\section{The Christoffel--Darboux formula and the bond orders of a polyene}

\subsection*{The identity and the zeros}

Let $a_k$ be real and $b_k>0$. Define monic polynomials by $p_0=1$, $p_1=x-a_0$ and
\begin{equation}
p_{k+1}(x)=(x-a_k)\,p_k(x)-b_k^2\,p_{k-1}(x),\qquad k\ge1,
\label{eq:rec}
\end{equation}
and put $h_0=1$, $h_k=b_1^2\cdots b_k^2$. Let $J_n$ be the symmetric tridiagonal matrix with diagonal $a_0,\dots,a_{n-1}$ and off-diagonal $b_1,\dots,b_{n-1}$. Expanding $\det(x-J_n)$ along its last row reproduces \eqref{eq:rec}. Hence $p_n(x)=\det(x-J_n)$, and the zeros of $p_n$ are real.

Set $D_k=[p_{k+1}(x)p_k(y)-p_k(x)p_{k+1}(y)]/h_k$. Inserting \eqref{eq:rec} and using $h_k=b_k^2h_{k-1}$ gives
\begin{equation}
D_k=D_{k-1}+(x-y)\,\frac{p_k(x)p_k(y)}{h_k},\qquad D_0=x-y .
\end{equation}
Summation over $k$ yields, for $x\ne y$, the Christoffel--Darboux formula
\begin{equation}
K_n(x,y)\equiv\sum_{k=0}^{n}\frac{p_k(x)p_k(y)}{h_k}
=\frac{p_{n+1}(x)p_n(y)-p_n(x)p_{n+1}(y)}{h_n\,(x-y)} .
\label{eq:cd}
\end{equation}
The limit $y\to x$ is the confluent form
\begin{equation}
K_n(x,x)=\frac{p_{n+1}'(x)p_n(x)-p_n'(x)p_{n+1}(x)}{h_n}\ge1 ,
\label{eq:conf}
\end{equation}
where the inequality holds for real $x$ because $K_n(x,x)$ is a sum of squares whose first term is 1.

At a zero of $p_{n+1}$, \eqref{eq:conf} gives $p_{n+1}'p_n>0$. The zero is therefore simple and is not shared with $p_n$. Since $p_{n+1}'$ has opposite signs at consecutive simple zeros, so has $p_n$, which must vanish in each of the $n$ intervals between them. This accounts for all $n$ zeros of $p_n$: the zeros of $p_n$ and $p_{n+1}$ strictly interlace.

\subsection*{The H\"uckel chain}

Model a polyene by $N=2M$ orthonormal $\pi$ orbitals on sites $j=1,\dots,N$, occupied by $N$ non-interacting electrons. Each site has energy $\alpha$, and sites $j$ and $j+1$ are coupled by the matrix element $-tb_j$, with $t>0$. The Hamiltonian is $H=\alpha-tJ_N$ with all $a_k=0$. Its levels are $E_\mu=\alpha-tx_\mu$, where $x_1>\dots>x_N$ are the zeros of $p_N$. By interlacing, removal of an end site leaves one level between each pair of neighbouring levels of the original chain.

Dividing \eqref{eq:rec} by $\sqrt{h_k}$ turns it into row $k+1$ of the eigenvalue equation of $J_N$ for the components $p_k/\sqrt{h_k}$; the last row requires $p_N(x)=0$. The amplitude of orbital $\mu$ on site $j$ is thus
\begin{equation}
c_{j,\mu}=\sqrt{w_\mu}\,\frac{p_{j-1}(x_\mu)}{\sqrt{h_{j-1}}},\qquad
\frac1{w_\mu}=K_{N-1}(x_\mu,x_\mu)=\frac{p_N'(x_\mu)\,p_{N-1}(x_\mu)}{h_{N-1}} .
\label{eq:orb}
\end{equation}
Here \eqref{eq:conf} supplies the normalisation, and \eqref{eq:cd}, whose numerator vanishes at two distinct zeros of $p_N$, shows that different orbitals are orthogonal. The square matrix $(c_{j,\mu})$ then has orthonormal rows as well:
\begin{equation}
\sum_{\mu=1}^N w_\mu\,p_k(x_\mu)p_l(x_\mu)=h_k\,\delta_{kl},\qquad 0\le k,l\le N-1 .
\end{equation}
The $p_k$ are therefore orthogonal polynomials for the weights $w_\mu=c_{1,\mu}^2$, whose moments are $\sum_\mu w_\mu x_\mu^m=(J_N^m)_{11}$.

With $a_k=0$ the recurrence gives $p_k(-x)=(-1)^kp_k(x)$. The odd polynomial $p_{N-1}$ vanishes at $x=0$, so by strict interlacing $p_N$ does not. Its zeros form $M$ pairs $\pm x_\mu$, and for any positive $b_j$ the ground state is a closed shell with the gap $\Delta=2tx_M$. We define the bond-order matrix, including both spins, by
\begin{equation}
P_{jk}=2\sum_{\mu=1}^{M}c_{j,\mu}\,c_{k,\mu} .
\label{eq:P}
\end{equation}
Paired orbitals have equal squared amplitudes on each site, so $P_{jj}=1$.

\subsection*{Four sites in closed form}

The shortest even chain with inequivalent bonds has $N=4$, the H\"uckel model of butadiene. Take $b_1=b_3=1$ and $b_2=r>0$. Then $h_0=h_1=1$, $h_2=h_3=r^2$, and
\begin{equation}
p_1=x,\quad p_2=x^2-1,\quad p_3=x^3-(1+r^2)x,\quad p_4=x^4-(2+r^2)x^2+1 .
\end{equation}
Expanding the sum of squares and the derivative expression separately gives the same polynomial,
\begin{equation}
\begin{split}
r^2(1+x^2)+p_2^2+p_3^2&=p_4'p_3-p_3'p_4\\
&=x^6-(1+2r^2)x^4+(r^4+3r^2-1)x^2+1+r^2 ,
\end{split}
\end{equation}
which is \eqref{eq:conf} for $n=3$, multiplied by $r^2$. The zeros of $p_4$ are
\begin{equation}
x_1=-x_4=\frac{s+r}{2},\qquad x_2=-x_3=\frac{s-r}{2},\qquad s=\sqrt{4+r^2},
\end{equation}
with $x_1x_2=1$. Those of $p_3$ are $0$ and $\pm\sqrt{1+r^2}$, and those of $p_2$ are $\pm1$. From $x_1^2=1+rx_1$, $x_1>r$ and $x_2^2=1-rx_2$ it follows that
\begin{equation}
x_1>\sqrt{1+r^2}>1>x_2>0 .
\end{equation}
Together with their mirror images, these inequalities display the interlacing of $p_2$ with $p_3$ and of $p_3$ with $p_4$ for every $r>0$.

By \eqref{eq:orb} the occupied orbitals are
\begin{equation}
\sqrt{w_1}\,(1,\,x_1,\,x_1,\,1),\qquad \sqrt{w_2}\,(1,\,x_2,\,-x_2,\,-1).
\end{equation}
Their scalar product vanishes, as \eqref{eq:cd} demands. Summing the squares gives $1/w_\mu=2(1+x_\mu^2)=2sx_\mu$ for $\mu=1,2$. The derivative form in \eqref{eq:orb} agrees, since $p_4'(x_\mu)=\pm2rsx_\mu$ and $p_3(x_\mu)=\pm r$, with the upper signs for $\mu=1$. Equation \eqref{eq:P} now gives
\begin{equation}
\begin{split}
P_{12}=P_{34}&=2(w_1x_1+w_2x_2)=\frac2s,\\
P_{23}&=2(w_1x_1^2-w_2x_2^2)=\frac rs .
\end{split}
\label{eq:four}
\end{equation}
The table lists the model's values for an assumed coupling $t=2.5$~eV, with equal bonds and with a weaker central bond of assumed ratio $r=0.8$.

\begin{center}
\begin{tabular}{ccccccccc}
\hline
$r$ & $x_1$ & $\sqrt{1+r^2}$ & $x_2$ & $w_1$ & $w_2$ & $P_{12}$ & $P_{23}$ & $\Delta$ (eV)\\
\hline
1 & 1.618 & 1.414 & 0.618 & 0.138 & 0.362 & 0.894 & 0.447 & 3.09\\
0.8 & 1.477 & 1.281 & 0.677 & 0.157 & 0.343 & 0.928 & 0.371 & 3.39\\
\hline
\end{tabular}
\end{center}

\subsection*{Bond orders from two orbitals}

In \eqref{eq:orb} the kernel sums over sites, whereas \eqref{eq:P} sums over orbitals. For a uniform chain, with all $b_j=1$, the two sums can be interchanged. In this case $h_k=1$, and \eqref{eq:rec} is solved by $p_k(2\cos\theta)=\sin[(k+1)\theta]/\sin\theta$. Hence $x_\mu=2\cos\theta_\mu$ with $\theta_\mu=\mu\pi/(N+1)$, and \eqref{eq:orb} gives
\begin{equation}
w_\mu=\frac{2\sin^2\theta_\mu}{N+1},\qquad
c_{j,\mu}=\sqrt{\frac{2}{N+1}}\,\sin\frac{j\mu\pi}{N+1} .
\end{equation}
The amplitude is symmetric in $j$ and $\mu$, so $c_{j,\mu}=\sqrt{w_j}\,p_{\mu-1}(x_j)$. The sum over occupied orbitals becomes a Christoffel--Darboux kernel, and for $j\ne k$
\begin{equation}
P_{jk}=2\sqrt{w_jw_k}\,K_{M-1}(x_j,x_k)
=2\,\frac{c_{j,M+1}\,c_{k,M}-c_{j,M}\,c_{k,M+1}}{x_j-x_k} .
\label{eq:front}
\end{equation}
The spectrum, the highest occupied orbital and the lowest empty orbital thus fix all bond orders of the uniform chain.

For four sites the lowest empty orbital is $\sqrt{w_2}\,(1,-x_2,-x_2,1)$. The last member of \eqref{eq:front} then equals $2/(rs)$ for the end bond and $1/s$ for the central bond. These coincide with \eqref{eq:four} if and only if $r=1$, which is the premise of uniformity; they are then $2/\sqrt5$ and $1/\sqrt5$.

For general even $N$ put $\varphi=\pi/[2(N+1)]$, so that $M\theta_j=j\pi/2-j\varphi$ and $(M+1)\theta_j=j\pi/2+j\varphi$. With $k=j+1$, the numerator of the fraction in \eqref{eq:front} is $2[\sin(2j+1)\varphi-(-1)^j\sin\varphi]/(N+1)$ and its denominator is $4\sin\varphi\,\sin(2j+1)\varphi$. Therefore
\begin{equation}
P_{j,j+1}=\frac1{N+1}\left[\frac1{\sin\varphi}-\frac{(-1)^j}{\sin(2j+1)\varphi}\right]
\;\longrightarrow\;\frac2\pi\left[1-\frac{(-1)^j}{2j+1}\right],
\label{eq:bond}
\end{equation}
the limit being $N\to\infty$ at fixed $j$. Since $0<(2j+1)\varphi<\pi$, every odd bond has a higher order than every even bond, although all couplings are equal. The values from \eqref{eq:bond} are listed below; the first row reproduces the four-site solution at $r=1$.

The plot below shows the odd and even branches of \eqref{eq:bond} as continuous curves in $j$, for the uniform ten-site chain and for $N\to\infty$, with points at the nine bonds of the finite chain. In the finite chain the alternation is strongest at the ends and weakest at the centre. For $N\to\infty$ it decays as $1/(2j+1)$ away from the end, and the two branches approach $2/\pi$ from opposite sides.

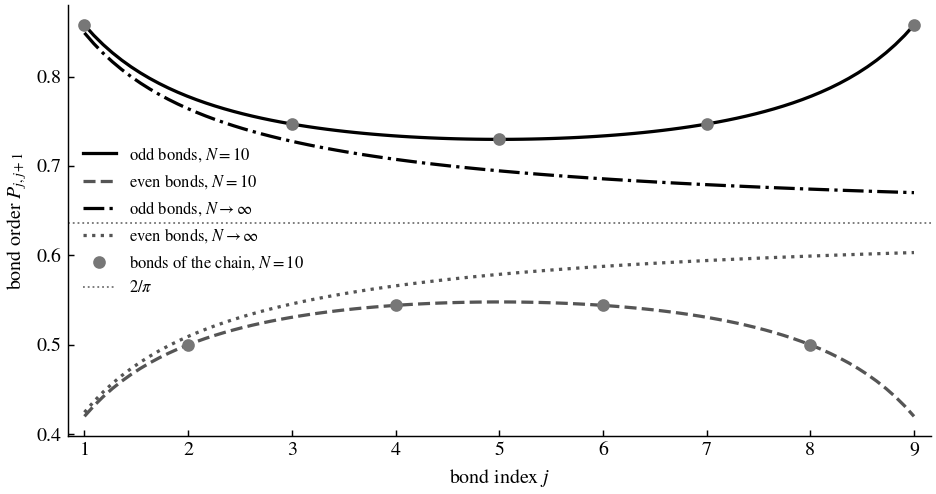

\begin{center}
\begin{tabular}{cccccc}
\hline
$N$ & $P_{12}$ & $P_{23}$ & $P_{34}$ & $P_{45}$ & $P_{56}$\\
\hline
4 & 0.894 & 0.447 & 0.894 & -- & --\\
10 & 0.858 & 0.500 & 0.747 & 0.544 & 0.730\\
$\infty$ & 0.849 & 0.509 & 0.728 & 0.566 & 0.694\\
\hline
\end{tabular}
\end{center}

\subsection*{Fermions in an oscillator}

The choice $a_k=0$, $b_k^2=k/2$ in \eqref{eq:rec} generates $p_k=2^{-k}H_k$, with $H_k$ the Hermite polynomials for the weight $e^{-x^2}$. With $x$ in units of the oscillator length, the normalised eigenfunctions are $\psi_k=\pi^{-1/4}e^{-x^2/2}p_k/\sqrt{h_k}$, so the degree is itself the level index. The ground state of $n$ non-interacting spinless fermions fills the levels $0,\dots,n-1$, and its density is $\rho=\pi^{-1/2}e^{-x^2}K_{n-1}(x,x)$. When \eqref{eq:conf} is written in terms of the $\psi_k$, the derivatives of the Gaussian cancel and the prefactor is $\sqrt{h_n/h_{n-1}}=\sqrt{n/2}$. The density is therefore fixed by the highest filled and the lowest empty level:
\begin{equation}
\rho(x)=\sum_{k=0}^{n-1}\psi_k^2=\sqrt{\frac n2}\,\bigl[\psi_n'\,\psi_{n-1}-\psi_n\,\psi_{n-1}'\bigr].
\end{equation}